**Oxidation of a dissolved component and the selective-oxidation boundary**

The following conventions hold throughout. The temperature T is uniform and the gas is ideal. The symbol p denotes the partial pressure of O₂ divided by the standard pressure of 1 bar, so p is a pure number. The activity of a metal is referred to the pure metal in the crystal structure of the alloy, and the activity of an oxide to the pure oxide. ΔG° is the standard Gibbs energy of an oxidation reaction written for one mole of O₂, with metal and oxide in these reference states. Chemical potentials of condensed phases are taken as independent of pressure, and the alloy is taken to dissolve no oxygen.

**Problem 1. One dissolved metal and its oxide**

A metal M, dissolved in an alloy with activity a_M, is oxidised to MₘOₙ, which has activity a_ox. Find the oxygen pressure at equilibrium, and the direction of the reaction at any other pressure.

Solution. For one mole of O₂ the reaction is

(2m/n) M + O₂ → (2/n) MₘOₙ.

Each chemical potential is its standard value plus RT ln a, with p in place of a for the gas. The Gibbs energy of reaction is therefore

ΔG = ΔG° + (2/n) RT ln a_ox − (2m/n) RT ln a_M − RT ln p.

Equilibrium requires ΔG = 0. Calling the corresponding pressure p_eq, we obtain

RT ln p_eq = ΔG° − (2m/n) RT ln a_M + (2/n) RT ln a_ox.  (1)

Subtracting this condition from the general expression gives

ΔG = RT ln(p_eq/p).  (2)

The metal oxidises when p > p_eq, and the oxide is reduced when p < p_eq.

For a pure monoxide, m = n = 1 and a_ox = 1. With p° = exp(ΔG°/RT), the equilibrium pressure over the pure metal, equation (1) becomes

p_eq = p°/a_M².  (3)

Halving the activity of the metal thus raises the equilibrium pressure fourfold.

**Problem 2. Two monoxides on one alloy**

An alloy of A and B can form the monoxides AO and BO. The two oxides do not dissolve in each other, so each has unit activity. Find the condition under which both coexist with the alloy, and its dependence on temperature.

Solution. Both oxides are in contact with the same gas, so equation (3) must give the same pressure for each:

p_A°/a_A² = p_B°/a_B².

Taking the square root and inserting p° = exp(ΔG°/RT) for each metal gives

a_B/a_A = K, with K = exp[(ΔG_B° − ΔG_A°)/(2RT)].  (4)

The 2 in the denominator belongs to Gibbs energies per mole of O₂, because one mole of O₂ makes two moles of monoxide. With Δg° = ΔG°/2 per mole of oxide, the same condition reads a_B/a_A = exp[(Δg_B° − Δg_A°)/RT].

The Gibbs–Helmholtz relation, d(ΔG°/T)/dT = −ΔH°/T² at constant pressure, turns equation (4) into

d ln K/dT = −(ΔH_B° − ΔH_A°)/(2RT²),

where the enthalpies are also per mole of O₂. If the oxidation of A releases more heat than that of B, then ΔH_B° − ΔH_A° is positive and K falls as the temperature rises.

**Problem 3. The boundary in an ideal alloy**

Let x be the mole fraction of A and 1 − x that of B. For an ideal alloy, a_A = x and a_B = 1 − x. Find the composition x* and the pressure p* at which both oxides coexist with the alloy.

Solution. Equation (4) becomes (1 − x*)/x* = K, so that

x* = 1/(1 + K).  (5)

For the pressure, equation (3) gives x* = √(p_A°/p*) and 1 − x* = √(p_B°/p*). The two fractions add up to 1, hence

√p* = √p_A° + √p_B°.  (6)

The coexistence pressure is therefore higher than the equilibrium pressure of either pure metal with its own oxide. If the two metals have the same p°, then K = 1, x* = 1/2 and p* = 4p°, in agreement with the fourfold rise found in Problem 1 for a halved activity.

**Problem 4. The boundary in a regular solution**

Let the alloy be a regular solution with interaction energy Ω, and write ω = Ω/RT with ω < 2. Find the equation for x*, and show that it has exactly one solution.

Solution. For n_A moles of A and n_B moles of B, the Gibbs energy of mixing divided by RT is

n_A ln x + n_B ln(1 − x) + ω n_A n_B/(n_A + n_B), with x = n_A/(n_A + n_B).

Its derivatives with respect to n_A and n_B are the logarithms of the activities:

ln a_A = ln x + ω(1 − x)²,
ln a_B = ln(1 − x) + ωx².  (7)

Since x² − (1 − x)² = 2x − 1, equation (4) takes the form

ln[(1 − x*)/x*] − ω(1 − 2x*) = ln K.  (8)

The derivative of the left side with respect to x* is

−[1 − 2ωx*(1 − x*)]/[x*(1 − x*)].

The product x*(1 − x*) is at most 1/4, so the numerator bracket is positive for every ω < 2. The left side therefore falls steadily, from +∞ at x* → 0 to −∞ at x* → 1. It takes the value ln K exactly once.

Equation (8) can be rearranged without approximation to

x* = (1 − x*) exp(2ωx*) exp(−ω)/K.

When K grows without bound at fixed ω, x* tends to zero and the first two factors tend to 1. The critical composition then approaches exp(−ω)/K. In this limit a negative ω, which lowers the activity of dilute A, raises x* by the factor exp(−ω) over the ideal result.

**Problem 5. Which oxide forms first**

The oxygen pressure over the regular solution of Problem 4 is raised slowly from a very low value. Decide which oxide appears first at a given x, and find the highest pressure at which an alloy of any composition can be stable.

Solution. Let p_A(x) and p_B(x) be the pressures at which AO and BO begin to form on an alloy of composition x. Equations (3) and (4) give

p_A(x)/p_B(x) = [(a_B/a_A)/K]².  (9)

Problem 4 showed that a_B/a_A falls as x rises, and that it equals K at x*. For x > x* the ratio in equation (9) is below 1, and AO forms first. For x < x*, BO forms first. The composition x* is thus the selective-oxidation boundary.

Differentiating equations (7) gives

d ln a_A/dx = [1 − 2ωx(1 − x)]/x,
d ln a_B/dx = −[1 − 2ωx(1 − x)]/(1 − x).

For ω < 2 the first is positive and the second negative. By equation (3), p_A(x) therefore falls with x while p_B(x) rises. An alloy resists both oxides as long as p does not exceed the smaller of the two pressures. This smaller pressure is p_B(x) below x* and p_A(x) above it, so it is largest at x*, where it equals

p* = p_A°/a_A(x*)² = p_B°/a_B(x*)².  (10)

Above p*, an alloy of any composition is unstable against at least one of the oxides.

**Problem 6. Oxides of unequal stoichiometry: a copper wiring alloy**

A model copper wiring alloy contains nickel with mole fraction y and is annealed at 700 K. It is assumed to be an ideal solution, and its possible oxides are assumed to be pure, immiscible NiO and Cu₂O. The assumed standard Gibbs energies are −350 kJ per mole of O₂ for NiO and −240 kJ per mole of O₂ for Cu₂O. Find the boundary, and the range of pressure in which nickel alone oxidises if y = 0.01.

Solution. In equation (1) the coefficient 2m/n is 2 for NiO and 4 for Cu₂O. Equating the two pressures gives

ΔG°(NiO) − 2RT ln a_Ni = ΔG°(Cu₂O) − 4RT ln a_Cu,

and therefore

a_Ni/a_Cu² = Q, with Q = exp{[ΔG°(NiO) − ΔG°(Cu₂O)]/(2RT)}.

The stoichiometry has replaced the ratio of activities by a ratio with a squared denominator. For the ideal solution, y*/(1 − y*)² = Q. This is a quadratic equation whose two roots have the product 1, and the root below 1 is

y* = 2Q/[1 + 2Q + √(1 + 4Q)].

The model values give Q = 7.87 × 10⁻⁵ and y* = 7.87 × 10⁻⁵. Both oxides coexist with the alloy at p* = exp[ΔG°(Cu₂O)/RT]/(1 − y*)⁴ = 1.23 × 10⁻¹⁸.

The pressure for NiO varies as 1/y² and falls with y, while that for Cu₂O varies as 1/(1 − y)⁴ and rises. An alloy with y > y* therefore forms NiO first. At y = 0.01 this happens at p = exp[ΔG°(NiO)/RT]/y² = 7.64 × 10⁻²³. As oxygen is taken up, the alloy loses nickel until y reaches y*. In equilibrium, nickel alone is oxidised between p = 7.64 × 10⁻²³ and p = 1.23 × 10⁻¹⁸.

**Problem 7. The path of an alloy that takes up oxygen**

One mole of metal atoms forms a regular solution with ω < 2 and initial fraction x₀ > x* of A. It takes up oxygen so slowly that equilibrium holds at every stage. Let N be the number of moles of oxygen atoms bound in AO and BO. Find the composition of the alloy and the pressure as N grows.

Solution. By Problem 5, AO forms first. Each oxygen atom removes one atom of A, so the alloy keeps x₀ − N moles of A among 1 − N moles of metal:

x = (x₀ − N)/(1 − N), or N = (x₀ − x)/(1 − x).  (11)

As A is removed, its activity falls and the pressure p_A(x) rises. This stage ends when x reaches x*, at

N* = (x₀ − x*)/(1 − x*).  (12)

BO then joins AO. As long as the alloy coexists with both oxides, its composition must stay at x* and the pressure at p*. Metal must therefore leave the alloy in the proportion in which it is present: each further mole of oxygen atoms binds x* moles of A and 1 − x* moles of B. The alloy is used up at N = 1. The total amount of AO is then N* + x*(1 − N*) = x₀, as conservation of A demands.

If the gas is instead held at a fixed p between p_A(x₀) and p*, oxidation stops within the first stage, when

a_A(x) = √(p_A°/p).  (13)

Equation (11) then gives the amount of AO, and N/x₀ is the fraction of A that has been oxidised.

**Problem 8. An iron–nickel alloy with wüstite**

An Fe–Ni alloy is held at 1273 K. Treat it as a model system whose condensed phases are one regular solution, wüstite taken as pure stoichiometric FeO, and pure NiO. The two oxides are assumed immiscible, and all other oxides are excluded by assumption. The assumed parameters at this temperature are ΔG_Fe° = −360 kJ and ΔG_Ni° = −250 kJ, each per mole of O₂, and Ω = −10 kJ/mol.

(a) Find the selective-oxidation boundary.
(b) Follow an alloy with an initial iron fraction x₀ = 0.2, first in a gas held at p = 10⁻¹² and then up to the boundary.

Solution. (a) Iron takes the part of A and nickel that of B. The equilibrium pressures over the pure metals are p_Fe° = 1.69 × 10⁻¹⁵ and p_Ni° = 5.52 × 10⁻¹¹. Equation (4) gives

a_Ni/a_Fe = K = 181.

With ω = −0.945, the numerical solution of equation (8) is

x* = 0.0137,

and equation (10) gives

p* = 5.68 × 10⁻¹¹.

An ideal alloy with the same K would have x* = 0.00551 by equation (5). The negative Ω of the model lowers the activity of dilute iron, so a larger iron fraction is needed for FeO to form before NiO.

The boundary depends exponentially on the Gibbs energies. Raising the difference ΔG_Ni° − ΔG_Fe° by 10 kJ per mole of O₂ would multiply K by 1.60.

(b) The initial iron fraction exceeds x*, so FeO forms first. By equation (7) the initial activity of iron is 0.109, and FeO appears at

p_Fe(x₀) = 1.42 × 10⁻¹³.

The prescribed pressure of 10⁻¹² lies between this value and p*. Equation (13) requires the iron activity to fall to 0.0411, which corresponds to an iron fraction of 0.0900 in the remaining alloy. By equation (11), 0.121 mol of FeO has then formed per mole of initial metal atoms. This is a fraction 0.605 of all the iron, and no nickel has oxidised.

If the pressure is raised further, to p*, the alloy reaches x*. Equation (12) gives N* = 0.189 mol, so a fraction 0.944 of the iron is now bound in wüstite. Further uptake of oxygen at p* converts the remaining alloy into FeO and NiO at constant composition. In this model, selective oxidation of the iron thus spans the pressures from 1.42 × 10⁻¹³ to 5.68 × 10⁻¹¹, and above the upper limit no Fe–Ni alloy is stable.

The plot below shows the pressures at which FeO and NiO begin to form, as functions of the iron fraction x of the alloy, at 1273 K and with Ω = −10 kJ/mol. The alloy is stable below both curves, and they cross at x*, with FeO forming first to the right of the crossing and NiO to the left. As the pressure rises, the alloy with initial fraction x₀ = 0.2 follows the FeO curve from x₀ leftwards, through the prescribed pressure, to the crossing.

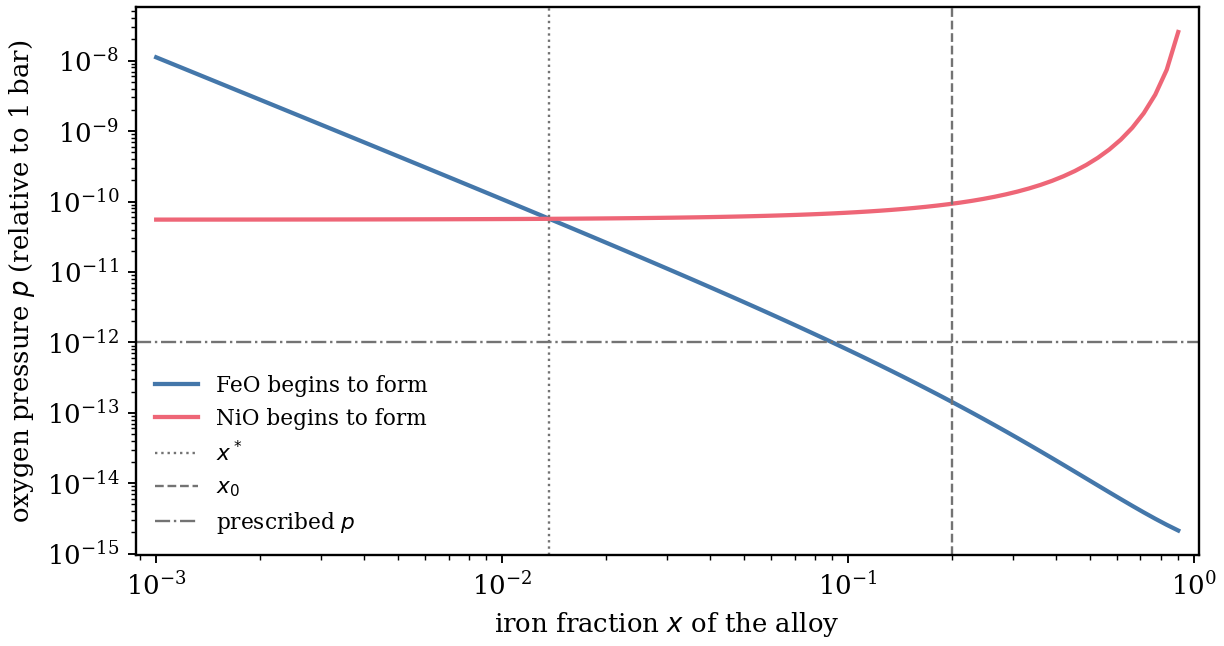

